Ion energy at the deposition-to-etch transition on fluorocarbon-covered silicon dioxide

Conventions used in all problems

A flat silicon dioxide surface carries a fluorocarbon film. The film is thick enough that arriving ions and radicals act on the film alone. Film material is counted in CF₂ units, with N_f units per volume. Fluxes Γ are particles per area and time, counted positive toward the surface. The film thickness is h, so dh/dt > 0 means net deposition and dh/dt < 0 means net etching of the film. Energies are kinetic energies at impact. The symbol e is the elementary charge, k is the Boltzmann constant, and T is the gas temperature.

PROBLEM 1. Radical flux and ion flux

CF₂ radicals of mass m and density n_r arrive at the surface with a Maxwellian velocity distribution at temperature T. The gas is ideal, with total pressure p and an Ar mole fraction x in the feed. The radical density is modelled as n_r = g(1 − x)p/(kT), with g a constant. The ions are singly charged and carry the current density J to the surface.

(a) Find the radical flux Γn.
(b) Find the ratio ρ = sΓn/Γi, where s is the probability that an arriving radical sticks.

Solution 1

(a) Let v be the velocity component toward the surface. Radicals with v > 0 arrive, and each velocity class contributes its density times v:

Γn = n_r √(m/(2πkT)) ∫₀^∞ v exp(−mv²/(2kT)) dv.

The integral equals kT/m. Therefore

Γn = n_r √(kT/(2πm)).

(b) Each ion carries the charge e, so Γi = J/e. Inserting n_r into Γn gives

Γn = g(1 − x)p / √(2πmkT),

and hence

ρ = s g (1 − x) p e / (J √(2πmkT)).

The ratio ρ is the number of CF₂ units deposited per arriving ion. At fixed s, g, p, T and J it is proportional to 1 − x.

PROBLEM 2. Balance of the film

Each sticking radical adds one CF₂ unit. Ions remove film units and are the sole cause of film loss. All ions have the same energy E, and each removes on average

Y(E) = A(√E − √Eth) for E > Eth,
Y(E) = 0 for E ≤ Eth,

with A > 0. If E is in eV, A has the unit eV^(−1/2). The sticking probability s does not depend on E.

(a) Find dh/dt.
(b) Show that no ion energy at or below Eth gives net etching when sΓn > 0.

Solution 2

(a) Per area and time, sΓn units are added and Γi Y(E) units are removed. The number of film units per area is N_f h. With N_f constant,

N_f dh/dt = sΓn − Γi Y(E).

Dividing by N_f and using ρ = sΓn/Γi gives

dh/dt = (Γi/N_f) [ρ − Y(E)].

(b) For E ≤ Eth the yield is zero. The balance becomes dh/dt = sΓn/N_f, which is positive. The film grows at a rate that does not depend on E in this range.

PROBLEM 3. The transition energy

Take Γi > 0 and sΓn > 0.

(a) Find the energy E* at which deposition and removal cancel, and show that there is one such energy.
(b) Express dh/dt for E > Eth through E*, and state which side of E* gives etching.
(c) Find how E* depends on the Ar fraction x when s, g, p, T, J, A and Eth are held fixed.

Solution 3

(a) Problem 2(b) rules out a balance at E ≤ Eth. Above Eth, setting dh/dt = 0 gives

sΓn = AΓi(√E* − √Eth).

Division by AΓi and addition of √Eth give

√E* = √Eth + sΓn/(AΓi).

Both terms on the right are positive, so squaring introduces no second solution:

E* = [√Eth + sΓn/(AΓi)]².

The yield rises strictly with E above Eth, so the balance is met at one energy. Since sΓn > 0, this energy lies above Eth.

(b) Replace sΓn in the balance by AΓi(√E* − √Eth). The terms with √Eth cancel:

dh/dt = −(AΓi/N_f)(√E − √E*) for E > Eth.

For Eth < E < E* the film grows. For E > E* it is etched. Together with Problem 2(b), this gives net deposition at every energy below E* and net etching of the film at every energy above it.

(c) Problem 1 gives ρ = ρ₀(1 − x), where ρ₀ = s g p e/(J √(2πmkT)). Therefore

√E* = √Eth + (ρ₀/A)(1 − x).

The square root of the transition energy falls linearly as the Ar fraction rises. Its slope with respect to x is −ρ₀/A, and its limit for x → 1 is √Eth.

PROBLEM 4. Two ion energies

Half of the ion flux now arrives with energy Ē + δ and half with Ē − δ, where δ > 0 is held fixed. Both energies are at least Eth at the transition. Find the mean energy Ē at the transition in terms of E* from Problem 3.

Solution 4

The removal per ion is the mean of the two yields. Setting it equal to ρ gives

½√(Ē + δ) + ½√(Ē − δ) − √Eth = ρ/A.

Since √Eth + ρ/A = √E*, this is

√(Ē + δ) + √(Ē − δ) = 2√E*.

The difference of the squares of the two roots is 2δ. Dividing it by their sum gives their difference:

√(Ē + δ) − √(Ē − δ) = δ/√E*.

Adding and subtracting these two relations gives

√(Ē + δ) = √E* + δ/(2√E*),
√(Ē − δ) = √E* − δ/(2√E*).

Squaring the first relation and subtracting δ yields

Ē = E* + δ²/(4E*).

The condition on the lower energy reads √E* − δ/(2√E*) ≥ √Eth, or

δ ≤ 2√E*(√E* − √Eth).

The mean energy at the transition therefore exceeds E* by δ²/(4E*). The square root is concave, so spreading the energies about a fixed mean lowers the mean yield while both energies stay above Eth. A higher mean energy restores the balance.

PROBLEM 5. C₄F₈/Ar plasma with 90 percent Ar

A C₄F₈/Ar feed contains 90 percent Ar by mole. The operating conditions are p = 1.5 Pa, T = 350 K and J = 20 A/m². The radical mass is m = 50 amu.

The following parameters of the model are assumed:

radical density factor g = 0.2
sticking probability s = 0.05
yield coefficient A = 0.05 eV^(−1/2)
threshold energy Eth = 20 eV
film unit density N_f = 2 × 10²² cm⁻³
plasma potential Vp = 15 V

(a) Find Γn, Γi and ρ.
(b) Find E* for ions of one energy.
(c) Ions start at rest at the potential Vp and reach the surface without collisions through a sheath that is constant in time. Find the surface potential Vw at the transition.
(d) Find dh/dt at 10 eV, 50 eV and 120 eV.
(e) The ion flux is split equally between two energies with an assumed δ = 30 eV. Find the mean energy at the transition.
(f) The Ar fraction is lowered to 80 percent at fixed p, T, J and model parameters. Find the new E* for ions of one energy, and decide whether ions of 120 eV still etch the film.

Solution 5

(a) The radical density is

n_r = g(1 − x)p/(kT) = 6.21 × 10¹⁸ m⁻³.

The fluxes follow from Problem 1:

Γn = n_r √(kT/(2πm)) = 5.98 × 10²⁰ m⁻² s⁻¹,
Γi = J/e = 1.25 × 10²⁰ m⁻² s⁻¹.

With the assumed sticking probability,

ρ = sΓn/Γi = 0.239.

This is the yield, in CF₂ units per ion, that the ions must reach to hold the film thickness constant.

(b) The two terms of √E* are

√Eth = 4.47 eV^(1/2),
ρ/A = 4.79 eV^(1/2).

Their sum is 9.26 eV^(1/2), and its square is

E* = 85.7 eV.

This is the transition energy of the model with the assumed parameters.

(c) An ion of charge e gains the energy e(Vp − Vw). Setting this equal to E* gives

Vw = Vp − E*/e = −70.7 V.

A more negative surface potential gives net etching of the film. A less negative one gives net deposition, as long as Vw stays below Vp.

(d) The first energy lies below Eth, so its yield is zero and Problem 2(b) applies. The other two lie above Eth, so the expression from Problem 3(b) applies.

E = 10 eV: dh/dt = 1.49 nm/s, net deposition
E = 50 eV: dh/dt = 0.683 nm/s, net deposition
E = 120 eV: dh/dt = −0.529 nm/s, net etching

The sign changes between the second and third energies, and E* lies between them.

(e) Problem 4 gives

Ē = E* + δ²/(4E*) = 88.3 eV.

The two ion energies are 58.3 eV and 118 eV. The lower one exceeds Eth, so the condition of Problem 4 is met. The split raises the mean energy at the transition by 2.62 eV.

(f) The ratio ρ is proportional to 1 − x. Going from 90 to 80 percent Ar multiplies it by 2, to 0.479. The new transition energy is

E* = (√Eth + ρ/A)² = 197 eV.

Ions of 120 eV are now below the transition, so they leave net deposition. At 90 percent Ar, ions of the same energy and flux etch the film.

The rate of thickness change dh/dt is plotted against the energy E of ions of one energy for 90 and 80 percent Ar, with p = 1.5 Pa, T = 350 K, J = 20 A/m² and the model parameters held fixed. Each curve is flat up to Eth and then falls, crossing zero at its transition energy, 85.7 eV for 90 percent Ar and 197 eV for 80 percent. Between these two energies the same ions etch the film at the higher Ar fraction and leave net deposition at the lower one.

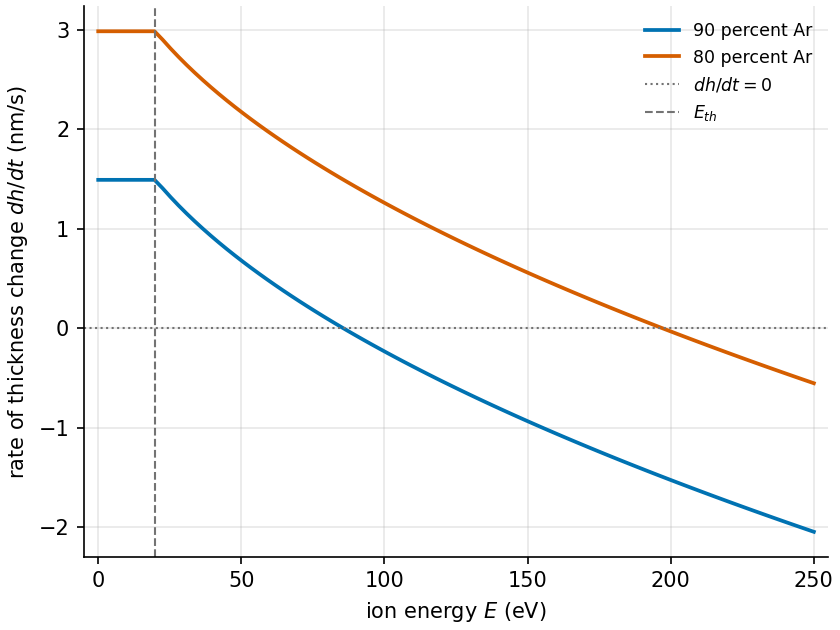

